# Double condensation of an ideal spin-1 gas in a box at fixed magnetisation

## Model and claim

I take $N$ atoms of Na-23 with $F=1$ in a cubic box of volume $V$ with periodic boundaries. The atoms have mass $m_a$ and kinetic energy $\varepsilon_k=\hbar^2k^2/2m_a$. Interaction energy and the quadratic Zeeman shift are set to zero. Spin exchange $(+1)+(-1)\leftrightarrow(0)+(0)$ brings the three populations $N_+,N_0,N_-$ to equilibrium, with two quantities conserved:

$$N=N_++N_0+N_-,\qquad M=N_+-N_-,\qquad 0\le M<N .$$

$M$ is in units of one atom's $\hbar$. A linear Zeeman energy would add a constant at fixed $M$, so I drop it. I work in the limit $V\to\infty$ at fixed $N/V$ and $M/V$.

Notation: $\beta=1/k_BT$, $\lambda=\sqrt{2\pi\hbar^2\beta/m_a}$, $Q=V/\lambda^3$, $g_s(z)=\sum_{l\ge1}z^l/l^s$, and $\zeta=g_{3/2}(1)=\zeta(3/2)=$ 2.612. The one-component condensation temperature $T_0$ is defined by $N=\zeta\,Q(T_0)$, which gives

$$k_BT_0=\frac{2\pi\hbar^2}{m_a}\left(\frac{N}{V\zeta}\right)^{2/3},\qquad Q(T)=\frac N\zeta\left(\frac T{T_0}\right)^{3/2}.$$

**Claim.** For $M>0$ the component $m=+1$ condenses first, at the temperature $T_{c1}$ where some $y\in(0,1)$ satisfies

$$N=Q\,[\zeta+g_{3/2}(y)+g_{3/2}(y^2)],\qquad M=Q\,[\zeta-g_{3/2}(y^2)].\tag{1}$$

A second condensation follows at

$$T_{c2}=T_0\left[\frac{1-M/N}{3}\right]^{2/3}.\tag{2}$$

For $M=0$ the two merge at $T_0/3^{2/3}$.

## Route A: fugacities and saturation

**Step 1, one relation among three fugacities.** I use the grand canonical weight $\exp[-\beta(H-\mu N-\eta M)]$, with one multiplier for each conserved quantity. Component $m$ has fugacity $z_m=e^{\beta(\mu+\eta m)}$, hence

$$z_+z_-=z_0^2 .$$

**Step 2, excited atoms.** The Bose occupation expands as $\sum_{l\ge1}z_m^l e^{-l\beta\varepsilon_k}$. In the large box,

$$\sum_k e^{-l\beta\varepsilon_k}\to V\int\frac{d^3k}{(2\pi)^3}\,e^{-l\beta\hbar^2k^2/2m_a}=\frac{Q}{l^{3/2}} .$$

Summing over $l$ gives $Q\,g_{3/2}(z_m)$ excited atoms. The level $k=0$ is kept apart, with $C_m=z_m/(1-z_m)$ atoms. Positive occupation requires $z_m<1$, and a macroscopic $C_m$ requires $z_m\to1$.

**Step 3, which component goes first.** $N_m$ increases with $z_m$, so $M>0$ means $z_+>z_-$. Since $z_0$ is their geometric mean, $z_+>z_0>z_-$. The component $m=+1$ therefore reaches saturation first. There $z_+=1$, and writing $z_0=y$ gives $z_-=y^2$.

**Step 4, first transition.** With $z_+=1$ and $y<1$, only $m=+1$ has a macroscopic $k=0$ population. The two conservation laws read

$$N=C_++Q[\zeta+g_{3/2}(y)+g_{3/2}(y^2)],\qquad M=C_++Q[\zeta-g_{3/2}(y^2)].$$

Setting $C_+=0$ gives (1). The ratio

$$\frac MN=\frac{\zeta-g_{3/2}(y^2)}{\zeta+g_{3/2}(y)+g_{3/2}(y^2)}$$

has a falling numerator and a rising denominator. It drops from 1 at $y=0$ to 0 at $y=1$, so each $M/N$ in between fixes one $y$, and

$$T_{c1}=T_0\left[\frac{\zeta}{\zeta+g_{3/2}(y)+g_{3/2}(y^2)}\right]^{2/3}.\tag{3}$$

**Step 5, below the first transition.** Subtracting the two laws removes the condensate:

$$N-M=Q\,[g_{3/2}(y)+2g_{3/2}(y^2)].\tag{4}$$

On cooling, $Q$ falls, so $y$ must rise. In $C_+=M-Q[\zeta-g_{3/2}(y^2)]$ both factors of the subtracted term then fall, and $C_+$ grows. The condensate is thus present below $T_{c1}$ and absent above it.

**Step 6, second transition.** The bracket in (4) cannot exceed $3\zeta$, its value at $y=1$. That value is reached when

$$N-M=3\zeta Q=3N\left(\frac{T}{T_0}\right)^{3/2},$$

which is (2). At lower $T$ the excited atoms can no longer supply $N-M$, and the $k=0$ levels of $m=0$ and $m=-1$ must make up the difference:

$$D\equiv C_0+2C_-=N-M-3\zeta Q>0 .$$

**Step 7, order and merging.** For $M>0$ the bracket in (3) exceeds $1/3$, while that in (2) is below $1/3$, so $T_{c1}>T_{c2}$. For $M=0$ all fugacities are equal and reach 1 together at $N=3\zeta Q$, that is, at $T_0/3^{2/3}$.

How does the magnetisation separate the two transitions? The plot shows $T_{c1}/T_0$ from (3) and $T_{c2}/T_0$ from (2) against $M/N$; in these scaled units the curves are the same for every atomic mass and density. As $M/N$ grows, the first transition moves up towards $T_0$ and the second down towards zero, while at small $M/N$ both approach the common value $3^{-2/3}$, marked by the horizontal line.

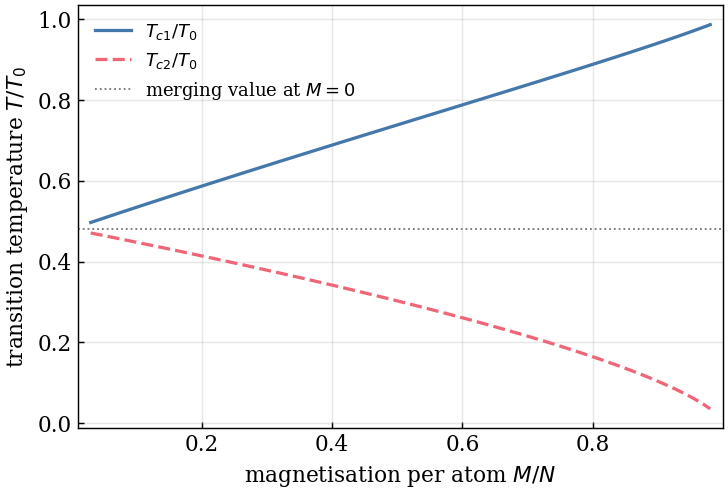

## Route B: minimum free energy at fixed $N$ and $M$

Here I fix the populations, count states, and minimise.

**Step 1, free energy of excited atoms.** I group levels of nearly equal energy into cells of $G$ levels holding $nG$ atoms. A cell has $(G+nG-1)!/[(nG)!\,(G-1)!]$ arrangements. For large $G$, Stirling's formula gives an entropy per level $k_Bs(n)$ with

$$s(n)=(1+n)\ln(1+n)-n\ln n .$$

The excited atoms of one component have the free energy $\Phi=\sum_k[\varepsilon_kn_k-k_BT\,s(n_k)]$. It is convex, because $-s''(n)=1/[n(1+n)]>0$.

**Step 2, its minimum at a given excited number $E$.** Let $-k_BTa$ be the multiplier for $E$. Since $s'(n)=\ln[(1+n)/n]$,

$$n_k=\frac1{e^{\beta\varepsilon_k+a}-1},\qquad \frac{d\Phi_{\min}}{dE}=-k_BTa .$$

The level density $Vm_a^{3/2}\varepsilon^{1/2}/(\sqrt2\,\pi^2\hbar^3)$ and $x=\beta\varepsilon$ give

$$E=Q\,J(a),\qquad J(a)=\frac2{\sqrt\pi}\int_0^\infty\frac{\sqrt x\,dx}{e^{x+a}-1},\qquad a\ge0 .$$

$J$ decreases with $a$, and $J(0)$ is finite because the integrand grows only as $x^{-1/2}$ at small $x$. So $\Phi_{\min}$ falls until $E$ reaches $N_s=QJ(0)$, where its slope is zero.

**Step 3, adding the level $k=0$.** Atoms there have zero energy, and their entropy per unit volume vanishes in the large box. If a component has $N_m<N_s$, moving atoms to $k=0$ raises $\Phi_{\min}$, so all stay excited. If $N_m>N_s$, the surplus goes to $k=0$ at no cost. The free energy $f(N_m)$ of a component therefore has slope

$$f'(N_m)=-k_BTa_m,\qquad a_m>0\ \text{for}\ N_m<N_s,\qquad a_m=0\ \text{for}\ N_m\ge N_s .$$

**Step 4, second transition, from a floor.** The total $f(N_+)+f(N_0)+f(N_-)$ cannot lie below $3f(N_s)$. It reaches this floor if and only if each $N_m\ge N_s$. That implies

$$N-M=N_0+2N_-\ge3N_s .$$

Conversely, if $N-M\ge3N_s$, the choice $N_-=N_s$, $N_0=N-M-2N_s$, $N_+=M+N_s$ reaches the floor. All three components are thus saturated exactly when $N-M\ge3QJ(0)$. Expanding the integrand in powers of $e^{-x-a}$ gives

$$J(a)=\sum_{l\ge1}\frac{e^{-la}}{l^{3/2}}=g_{3/2}(e^{-a}),$$

so $J(0)=\zeta$, and the threshold is (2).

**Step 5, above $T_{c2}$.** One population is free. With $N_-=w$, I have $N_+=M+w$ and $N_0=N-M-2w$. The slope in $w$ tends to $-\infty$ as $w\to0$ and to $+\infty$ as $N_0\to0$, so the minimum is interior and obeys

$$f'(N_+)+f'(N_-)=2f'(N_0)\quad\Longrightarrow\quad a_++a_-=2a_0 .$$

If $m=0$ were saturated, then $a_0=0$ would force $a_+=a_-=0$. If $m=-1$ were saturated and $M>0$, then $N_+>N_-$ would make $a_+=0$ too, and again all three would vanish. Step 4 excludes this above $T_{c2}$. So $m=+1$ alone can condense there.

**Step 6, first transition.** With $a_+=0$ and $a_0=a$, the condition gives $a_-=2a$. Hence

$$N-M=Q[J(a)+2J(2a)],\qquad C_+=M-Q[J(0)-J(2a)] .$$

As $T$ rises from $T_{c2}$, $Q$ grows, the first equation makes $a$ grow, and $C_+$ falls steadily from $M$. It passes through zero once, because $Q[J(0)-J(2a)]$ grows without bound. At that point

$$N=Q[J(0)+J(a)+J(2a)],\qquad M=Q[J(0)-J(2a)],$$

which is (1) with $y=e^{-a}$. For $M=0$, $C_+$ is already zero at $T_{c2}$, so the transitions merge.

## Numbers for one gas

I take $m_a=$ 22.98977 amu, $N/V=$ 5 × 10¹³ $\mathrm{cm^{-3}}$ and $M/N=$ 0.4. These are chosen conditions of the ideal model.

| Quantity | Value |
|---|---|
| $T_0$ | 0.949 µK |
| $y$ at the first transition | 0.770 |
| $T_{c1}$ | 0.653 µK |
| $T_{c1}/T_0$ | 0.689 |
| $T_{c2}$ | 0.324 µK |
| $T_{c2}/T_0$ | 0.342 |

At $T=$ 0.5 $T_0$, between the transitions, (4) gives $y=$ 0.915 and $C_+/N=$ 0.232. At $T=$ 0.2 $T_0$, below both, $D/N=$ 0.332.

## What each route assumes

Both routes assume an ideal gas, a large box, equilibrium under spin exchange, and no quadratic Zeeman shift.

**Route A** also assumes that $N$ and $M$ may be fixed as averages by $\mu$ and $\eta$. This choice of ensemble also divides $D$ between the two components. Below $T_{c2}$, $-\ln z_m=\ln(1+1/C_m)\to1/C_m$, so $z_+z_-=z_0^2$ becomes

$$\frac1{C_+}+\frac1{C_-}=\frac2{C_0}.$$

With $C_+=M+C_-$ and $C_0=D-2C_-$ this is a quadratic equation, whose positive root is

$$C_-=\frac{D-2M+\sqrt{D^2+2MD+4M^2}}6 .$$

At $T=$ 0.2 $T_0$ the mean condensate fractions $C_m/N$ are 0.490 for $m=+1$, 0.152 for $m=0$ and 0.0899 for $m=-1$.

**Route B** assumes sharp $N$ and $M$, cells with many levels, and a free energy taken to leading order in $V$. To that order it is flat below $T_{c2}$: every $C_-$ from 0 to $D/2$ has the same value. Route B therefore fixes $D$ and both transition temperatures, but leaves the division of $D$ open.